\section*{Pattern calculus for fundamental Wigner operators}

\subsection*{Premises and conventions}

A fundamental Wigner operator of $\mathrm U(n)$ has as its matrix elements the coefficients that couple the defining representation to an irreducible representation (irrep). All irreps here are finite-dimensional and unitary, and the generators obey
\begin{equation}
[E_{ab},E_{cd}]=\delta_{bc}E_{ad}-\delta_{ad}E_{cb},\qquad E_{ab}^\dagger=E_{ba}.
\end{equation}
The $E_{ab}$ with $a<b$ are the raising operators. An irrep $V_m$ is labelled by its highest weight, a non-increasing row of integers $m=(m_{1n},\dots,m_{nn})$. The defining representation $\mathbb C^n$ has basis $|a\rangle$ and generators $|a\rangle\langle b|$. The row $\Delta_i$ has 1 in place $i$ and 0 elsewhere. We take three theorems as premises.

\begin{enumerate}
\item \emph{Branching rule.} $V_m$ contains the $\mathrm U(n-1)$ irrep $\nu$ once if $\nu$ interlaces $m$, meaning $m_{jn}\ge\nu_j\ge m_{j+1,n}$ for all $j$, and otherwise does not contain it. Iteration gives an orthonormal basis labelled by Gelfand--Tsetlin patterns $G$, whose row $k$ has entries $m_{1k},\dots,m_{kk}$. The eigenvalue of $E_{kk}$ is the sum of row $k$ minus the sum of row $k-1$.
\item \emph{Pieri rule.} $\mathbb C^n\otimes V_m$ is the direct sum of the $V_{m+\Delta_i}$ for which $m+\Delta_i$ is non-increasing, each taken once.
\item \emph{Gelfand--Tsetlin phases.} The basis can be chosen so that all elements of $E_{k,k+1}$ are real and non-negative, and so that the matrices of the $\mathrm U(k)$ generators do not depend on the rows above row $k$. We make this choice.
\end{enumerate}

The partial hooks
\begin{equation}
p_{ik}=m_{ik}+k-i
\end{equation}
decrease strictly along each row. Component $a$ of the Wigner operator with shift $\Delta_i$ takes a pattern $G$ of $V_m$ to a pattern $G'$ of $V_{m+\Delta_i}$ with amplitude
\begin{equation}
C(G,a;G')=\bigl(\langle a|\otimes\langle G|\bigr)|G'\rangle .
\end{equation}
Each $V_{m+\Delta_i}$ inside the product has one free overall phase, which Step 5 fixes so that these amplitudes are real.

\subsection*{Step 1: Factorisation}

Fix row $n-1$ of the final pattern, called $\nu$, and the rows $\alpha$ below it. The vectors of $\mathbb C^n\otimes V_m$ that transform under $\mathrm U(n-1)$ as the basis vector $(\nu,\alpha)$ form a subspace $W$. The coupled vectors $|v_i\rangle=|m+\Delta_i;\nu,\alpha\rangle$ are an orthonormal basis of $W$.

The splitting $\mathbb C^n=\mathbb C^{n-1}\oplus\mathbb C|n\rangle$ gives a second orthonormal basis. It consists of $|u_0\rangle=|n\rangle\otimes|m;\nu,\alpha\rangle$ and the vectors $|u_j\rangle$, $1\le j\le n-1$, obtained by coupling $\mathbb C^{n-1}$ to the irrep $\nu-\Delta_j$ inside $V_m$. In either basis a vector is absent if its rows do not interlace. The reduced $\mathrm U(n){:}\mathrm U(n-1)$ Wigner coefficients are the overlaps
\begin{equation}
R_n(i,j)=\langle u_j|v_i\rangle ,\qquad j=0,\dots,n-1,
\end{equation}
and by Schur's lemma they do not depend on $\alpha$. For $j\ge1$ the vector $|u_j\rangle$ is itself expanded with $\mathrm U(n-1)$ coefficients, so the factorisation repeats down to $\mathrm U(a)$:
\begin{equation}\label{eq:chain}
C(G,a;G')=R_n(i_n,i_{n-1})\cdots R_{a+1}(i_{a+1},i_a)\,R_a(i_a,0).
\end{equation}
Here $G'$ is $G$ with entry $i_k$ raised by one in every row $k\ge a$, and $R_1(1,0)=1$. For any other $G'$ the coefficient vanishes.

\subsection*{Step 2: One operator in two bases}

Apply the Casimir operator $\sum_{ab}E_{ab}E_{ba}$ to the highest-weight vector of $V_m$. Terms with $a=b$ give $m_{an}^2$, terms with $a>b$ give zero, and terms with $a<b$ give $m_{an}-m_{bn}$ through the commutator. The eigenvalue is therefore
\begin{equation}
\kappa(m)=\sum_{a=1}^n m_{an}(m_{an}+n+1-2a),
\end{equation}
which equals $n$ for the defining representation. On $\mathbb C^n\otimes V_m$ the Casimir operator is $n+\kappa(m)+2X_n$, where
\begin{equation}
X_n=\sum_{a,b=1}^n|a\rangle\langle b|\otimes E_{ba}.
\end{equation}
On $V_{m+\Delta_i}$ it follows that
\begin{equation}\label{eq:X}
X_n=\tfrac12\bigl[\kappa(m+\Delta_i)-\kappa(m)-n\bigr]=m_{in}+1-i .
\end{equation}
The operator $A=X_n+n-1$ commutes with $\mathrm U(n)$, so it maps $W$ into itself. With the abbreviation $p_i=p_{in}$, it satisfies $A|v_i\rangle=p_i|v_i\rangle$.

To find $A$ in the second basis, split the sum $X_n$. The terms with $a,b<n$ form $X_{n-1}$, which annihilates $|u_0\rangle$ and, by \eqref{eq:X} for $\mathrm U(n-1)$, multiplies $|u_j\rangle$ by $(\nu_j-1)+1-j$. The term $a=b=n$ annihilates every $|u_j\rangle$ with $j\ge1$. The remaining terms connect $|u_0\rangle$ with these vectors. Hence $A$ is a diagonal matrix with one border: for $j,l\ge1$,
\begin{equation}\label{eq:border}
\langle u_l|A|u_j\rangle=q_j\delta_{lj},\qquad
\langle u_j|A|u_0\rangle=b_j,\qquad
q_j=\nu_j+n-1-j .
\end{equation}
We write $w=\langle u_0|A|u_0\rangle$ for the corner element. The border elements are defined by
\begin{equation}
\sum_{a<n}|a\rangle\otimes E_{na}|m;\nu,\alpha\rangle=\sum_j b_j|u_j\rangle .
\end{equation}
Taking the component along $|n-1\rangle$ and using \eqref{eq:chain} for $\mathrm U(n-1)$ gives
\begin{equation}\label{eq:lower}
E_{n,n-1}|m;\nu,\alpha\rangle=\sum_j b_j\,R_{n-1}(j,0)\,|m;\nu-\Delta_j,\alpha\rangle .
\end{equation}

\subsection*{Step 3: Which vectors are present}

In the \emph{regular case} $\nu$ interlaces $m$, which in partial hooks reads
\begin{equation}\label{eq:inter}
p_j>q_j\ge p_{j+1}.
\end{equation}
Then $|u_0\rangle$ and $|v_1\rangle$ are present. The vector $|u_j\rangle$ requires $\nu_j-1\ge m_{j+1,n}$, and $|v_{j+1}\rangle$ requires $\nu_j\ge m_{j+1,n}+1$. These are the same condition, $q_j>p_{j+1}$. Absent vectors therefore come in pairs $|u_j\rangle$, $|v_{j+1}\rangle$, with $q_j=p_{j+1}$ for each pair.

In the \emph{edge case} $\nu$ does not interlace $m$, although $W$ is non-zero. Some $\nu-\Delta_j$ must then interlace $m$, which forces $\nu_j=m_{jn}+1$, that is $q_j=p_j$. Lowering another entry of $\nu$, or raising another entry of $m$, leaves this violation in place. Thus $W$ is one-dimensional, $i=j$, and $|R_n(j,j)|=1$.

\subsection*{Step 4: Magnitudes}

In the regular case, consider $g(z)=\langle u_0|(z-A)^{-1}|u_0\rangle$ on $W$. By Cramer's rule it is a cofactor divided by a determinant. The cofactor is the product of $z-q_l$ over the vectors $|u_l\rangle$ present, and the determinant is the product of $z-p_k$ over the vectors $|v_k\rangle$ present. Including an absent pair multiplies both by the same factor, so
\begin{equation}\label{eq:g}
g(z)=\frac{\prod_{l=1}^{n-1}(z-q_l)}{\prod_{k=1}^{n}(z-p_k)} .
\end{equation}
Two further forms follow from the spectral decomposition of $A$ and from eliminating the components $j\ge1$ in $(z-A)|x\rangle=|u_0\rangle$:
\begin{equation}
g(z)=\sum_i\frac{|R_n(i,0)|^2}{z-p_i},\qquad
\frac1{g(z)}=z-w-\sum_j\frac{|b_j|^2}{z-q_j}.
\end{equation}
The $p_k$ are distinct, and so are the $q_l$. Comparing with \eqref{eq:g} the residues of $g$ at $p_i$ and of $1/g$ at $q_j$ gives
\begin{equation}\label{eq:res}
|R_n(i,0)|^2=\frac{\prod_l(p_i-q_l)}{\prod_{k\ne i}(p_i-p_k)},\qquad
|b_j|^2=-\frac{\prod_k(q_j-p_k)}{\prod_{l\ne j}(q_j-q_l)} .
\end{equation}
By Step 3, neither expression vanishes when the corresponding vector is present.

Component $j$ of $A|v_i\rangle=p_i|v_i\rangle$ reads $b_jR_n(i,0)+q_jR_n(i,j)=p_iR_n(i,j)$ by \eqref{eq:border}, so
\begin{equation}\label{eq:ratio}
R_n(i,j)=\frac{b_j}{p_i-q_j}\,R_n(i,0).
\end{equation}
Take the squared modulus and insert \eqref{eq:res}. The numerator contains $-(q_j-p_i)(p_i-q_j)$, which cancels the denominator $(p_i-q_j)^2$ and leaves
\begin{equation}\label{eq:mag}
|R_n(i,j)|^2=\prod_{k\ne i}\frac{q_j-p_k}{p_i-p_k}\;\prod_{l\ne j}\frac{p_i-q_l}{q_j-q_l}.
\end{equation}
In the edge case $q_j=p_i$ and every quotient equals 1, so \eqref{eq:mag} covers that case too.

\subsection*{Step 5: Signs}

We show by induction on $n$ that the free phases can be chosen to make $R_n(i,0)>0$ whenever its initial and final patterns exist. This holds for $n=1$; suppose that it holds for $n-1$.

Let $\nu$ and $\nu-\Delta_j$ both interlace $m$. Choose the top row of $\alpha$ to be the first $n-2$ entries of $\nu-\Delta_j$, a row that interlaces both. Then $R_{n-1}(j,0)>0$ in \eqref{eq:lower}, and premise 3 gives $b_j\ge0$. Since $b_j$ does not vanish, $b_j>0$ in every irrep of $\mathrm U(n)$.

Next define $T=\langle n|\otimes1$, so that $T|v_i\rangle=R_n(i,0)|m;\nu,\alpha\rangle$. The generators on the product are $E^{\rm tot}_{ab}=|a\rangle\langle b|\otimes1+1\otimes E_{ab}$, and therefore
\begin{equation}\label{eq:T}
TE^{\rm tot}_{n-1,n}=E_{n-1,n}T,\qquad
TE^{\rm tot}_{n,n-1}=E_{n,n-1}T+\langle n-1|\otimes1 .
\end{equation}
Take the first relation between $\langle m;\nu,\alpha|$ and $|m+\Delta_i;\nu-\Delta_j,\alpha\rangle$, where both lower rows interlace both $m$ and $m+\Delta_i$. Using the adjoint of \eqref{eq:lower} and cancelling $R_{n-1}(j,0)$ gives
\begin{equation}
R_n(i,0)\big|_{\nu}\;b_j\big|_{m+\Delta_i}=b_j\big|_{m}\;R_n(i,0)\big|_{\nu-\Delta_j}.
\end{equation}
Neighbouring rows thus have coefficients of equal phase. The rows that interlace both $m$ and $m+\Delta_i$ fill a box of integer points, which contains $(m_{1n},\dots,m_{n-1,n})$ and is connected by unit steps. One overall phase of $V_{m+\Delta_i}$ therefore makes all $R_n(i,0)$ positive. We adopt it, and the induction is complete.

By \eqref{eq:ratio}, $R_n(i,j)$ now has the sign of $p_i-q_j$ in the regular case. By \eqref{eq:inter}, this is positive for $j\ge i$ and negative for $j<i$.

In the edge case $T|v_i\rangle=0$. Apply the second relation of \eqref{eq:T} to $|v_i\rangle$ and project on $|m;\nu-\Delta_i,\alpha\rangle$, with $\alpha$ chosen as above. The left side is a positive element of $E_{n,n-1}$ times a positive $R_n(i,0)$. The right side is $R_n(i,i)R_{n-1}(i,0)$. Hence $R_n(i,i)=+1$, in agreement with the regular sign rule.

\subsection*{Step 6: The arrow rules}

We now express everything through the partial hooks of the \emph{initial} pattern. For $j=0$ the lower row is unchanged, so $q_l=p_{l,n-1}$. For $j\ge1$ the initial lower row is $\nu-\Delta_j$, so $q_j=p_{j,n-1}+1$ while $q_l=p_{l,n-1}$ for $l\ne j$. Equations \eqref{eq:res} and \eqref{eq:mag} become
\begin{equation}
R_n(i,0)^2=\frac{\prod_l(p_{in}-p_{l,n-1})}{\prod_{k\ne i}(p_{in}-p_{kn})},
\end{equation}
\begin{equation}
R_n(i,j)^2=\frac{\prod_{l\ne j}(p_{in}-p_{l,n-1})\prod_{k\ne i}(p_{j,n-1}-p_{kn}+1)}
{\prod_{k\ne i}(p_{in}-p_{kn})\prod_{l\ne j}(p_{j,n-1}-p_{l,n-1}+1)} .
\end{equation}
Each factor pairs one raised entry with one unraised entry, and each such pair occurs once. The formulas are therefore equivalent to these rules.

\begin{enumerate}
\item Write an upper row of $n$ dots and a lower row of $n-1$ dots, carrying the initial partial hooks. Mark upper dot $i$ and, if $j\ge1$, lower dot $j$.
\item Draw an arrow from every marked dot (tail) to every unmarked dot (head).
\item Give each arrow the factor $p_{\rm tail}-p_{\rm head}+e_{\rm tail}$, with $e_{\rm tail}=0$ for a tail in the upper row and $e_{\rm tail}=1$ for a tail in the lower row.
\item Let $N$ be the product over arrows between the rows, and $D$ the product over arrows within a row. An empty product is 1.
\end{enumerate}
The result is
\begin{equation}\label{eq:rule}
\boxed{R_n(i,j)=S\,\sqrt{\left|\frac ND\right|}},\qquad
S=\begin{cases}-1,&1\le j<i,\\ +1,&j=0\ \text{or}\ j\ge i.\end{cases}
\end{equation}
It holds for every $n$ and all interlacing initial and final rows, in the phases of premise 3 and Step 5.

\subsection*{Consequences: spin and generator elements}

For $\mathrm U(2)$, let $J=(m_{12}-m_{22})/2$ be the initial spin and $M=\nu_1-(m_{12}+m_{22}+1)/2$ the \emph{final} projection. Then $p_1-p_2=2J+1$, $p_1-q_1=J-M+\frac12$ and $q_1-p_2=J+M+\frac12$, so
\begin{equation}\label{eq:u2}
\begin{aligned}
R_2(1,1)=R_2(2,0)&=\sqrt{\frac{J+M+\frac12}{2J+1}},\\
R_2(1,0)=-R_2(2,1)&=\sqrt{\frac{J-M+\frac12}{2J+1}}.
\end{aligned}
\end{equation}
These are the Clebsch--Gordan coefficients for $J\otimes\frac12$ in the Condon--Shortley convention. The values $i=1,2$ give final spin $J\pm\frac12$, and $j=1,0$ mean that the added spin is up or down.

For the generators, set $n=k+1$ in the adjoint of \eqref{eq:lower} and insert \eqref{eq:res}. If raising $m_{jk}$ by one turns $G$ into a valid pattern $G^+$, then
\begin{equation}
\langle G^+|E_{k,k+1}|G\rangle=
\left|\frac{\prod_{s=1}^{k+1}(p_{jk}-p_{s,k+1}+1)}{\prod_{s\ne j}(p_{jk}-p_{sk}+1)}\right|^{1/2}
\left|\frac{\prod_{s=1}^{k-1}(p_{jk}-p_{s,k-1})}{\prod_{s\ne j}(p_{jk}-p_{sk})}\right|^{1/2},
\end{equation}
and all other elements vanish. This is a chain of two arrow factors with a single marked dot, $j$ in row $k$. That dot lies in the lower row of the pair $(k+1,k)$ and in the upper row of the pair $(k,k-1)$.

\subsection*{Illustration: an NRG step for an SU(4) nanotube dot}

We model a dot in a semiconducting carbon nanotube as one orbital $d_a$ with four flavours, two spins times two valleys. We assume that the flavours are degenerate and are conserved in tunnelling to a Wilson chain $c_{La}$. Without rescaling, the numerical renormalisation group (NRG) recursion is
\begin{equation}
\begin{aligned}
H_0&=\epsilon\,n_d+\tfrac12U n_d(n_d-1)+t_d\sum_a(d_a^\dagger f_a+\text{h.c.}),\\
H_{L+1}&=H_L+t_L\sum_a(c_{La}^\dagger c_{L+1,a}+\text{h.c.}),
\end{aligned}
\end{equation}
where $f_a=c_{0a}$ and $n_d$ counts the electrons on the dot. The assumed model parameters are $\epsilon=-2$~meV, $U=5$~meV, $t_d=1$~meV and $t_0=0.5$~meV. Each $H_L$ commutes with $\mathrm U(4)$, which combines charge and SU(4). On one orbital, $k$ electrons form the irrep whose label has $k$ ones, and products of creation operators in ascending flavour order satisfy premise 3.

Consider the three-electron irrep $(2,1,0,0)$ of $H_0$. By the Pieri rule it occurs twice, as multiplet I with $n_d=1$ and multiplet II with $n_d=2$. Both couple one electron to $m=(1,1,0,0)$, whose hooks are $(4,3,1,0)$, with $i=1$. By Schur's lemma any final pattern gives the same Hamiltonian block, and we choose the lower rows $(1,1,0)$, $(1,1)$, $(1)$. The allowed values are $j=0$ and $j=2$, with initial lower hooks $(3,2,0)$ and $(3,1,0)$. Rule \eqref{eq:rule} gives
\begin{equation}
R_4(1,0)^2=\frac{1\cdot2\cdot4}{1\cdot3\cdot4}=\frac23,\qquad
R_4(1,2)^2=\frac{(1\cdot4)\,(-1\cdot1\cdot2)}{(1\cdot3\cdot4)\,(-1\cdot2)}=\frac13,
\end{equation}
with $S=+1$ for both. The $j=2$ chain continues with the edge factor $R_3(2,2)=1$ and with $R_2(2,0)=-R_2(2,1)=\sqrt{1/2}$. By \eqref{eq:chain}, the coefficients for adding flavours 4, 2 and 1 are $C_4=\sqrt{2/3}$ and $C_2=-C_1=\sqrt{1/6}$, so
\begin{equation}
|{\rm I}\rangle=\bigl(C_4\,d_4^\dagger f_1^\dagger f_2^\dagger+C_2\,d_2^\dagger f_1^\dagger f_4^\dagger+C_1\,d_1^\dagger f_2^\dagger f_4^\dagger\bigr)|0\rangle .
\end{equation}
The state $|{\rm II}\rangle$ follows by exchanging $d$ and $f$. Hopping onto the dot turns $d_a^\dagger f_b^\dagger f_c^\dagger|0\rangle$ into $(f_c^\dagger d_a^\dagger d_b^\dagger-f_b^\dagger d_a^\dagger d_c^\dagger)|0\rangle$, which gives
\begin{equation}
\langle{\rm II}|H_0|{\rm I}\rangle=2t_d\,(C_4C_1-C_4C_2-C_1C_2)=-t_d .
\end{equation}
The diagonal elements are $\epsilon$ and $2\epsilon+U$, so the energies are
\begin{equation}
\mathcal E_\pm=\frac{3\epsilon+U}{2}\pm\sqrt{\frac{(\epsilon+U)^2}{4}+t_d^2},
\end{equation}
or $\mathcal E_-=-2.30$~meV and $\mathcal E_+=1.30$~meV. The lower multiplet is $|r\rangle=\cos\theta\,|{\rm I}\rangle+\sin\theta\,|{\rm II}\rangle$, with $\tan2\theta=2t_d/(\epsilon+U)$ and $\cos\theta=0.957$.

The next iteration needs the elements of $f_a^\dagger$. Let $\sigma$ be the two-electron multiplet $(2,0,0,0)$, with highest state $d_1^\dagger f_1^\dagger|0\rangle$. The Wigner--Eckart theorem gives $\langle r,G'|f_a^\dagger|\sigma,G\rangle=\rho\,C(G,a;G')$ with a single reduced element $\rho$. Acting on that highest state, $f_2^\dagger$ produces $d_1^\dagger f_1^\dagger f_2^\dagger|0\rangle$. This is the highest state of multiplet I, whose chain consists of factors $+1$, so the left side equals $\cos\theta$. The coefficient on the right is $R_4(2,2)R_3(2,2)R_2(2,0)=\sqrt{2/3}$, from two edge factors and \eqref{eq:u2} with $J=1$, $M=\frac12$. Hence $\rho=\sqrt{3/2}\,\cos\theta=1.17$.

In $H_1$, the state $|r,G'\rangle$ with the new site empty is connected to the coupled state $\sum_{G,a}C(G,a;G')\,c_{1a}^\dagger|\sigma,G\rangle$. The hopping replaces $c_{1a}^\dagger$ by $f_a^\dagger$, and the squared coefficients sum to 1. For every pattern $G'$ of $(2,1,0,0)$, the matrix element in this model is therefore
\begin{equation}
t_0\,\rho\sum_{G,a}C(G,a;G')^2=t_0\,\rho=0.586\ \text{meV}.
\end{equation}

A step centred near $\epsilon=-U$, where multiplets I and II mix equally, appears when $t_0\rho$ is plotted against the dot level at fixed $U=5$~meV and $t_0=0.5$~meV, and it broadens as $t_d$ grows from 0.25 through 1 to 2~meV. Well above the step, $|r\rangle$ is almost pure multiplet I and the element approaches $\sqrt{3/2}\,t_0=0.612$~meV, whose prefactor is fixed by the Wigner coefficient alone. Below the step the element falls towards zero, because $|r\rangle$ turns into multiplet II, which $f_a^\dagger$ cannot reach from $\sigma$.

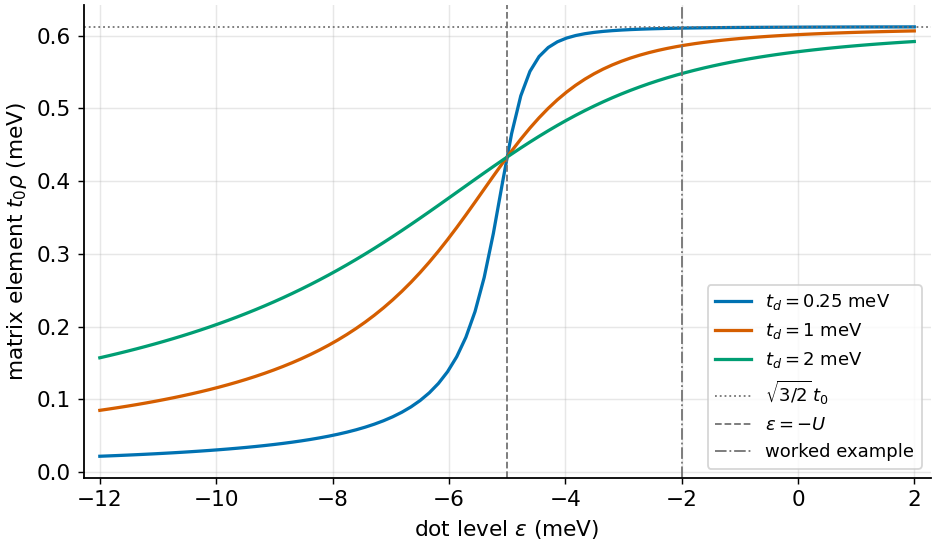

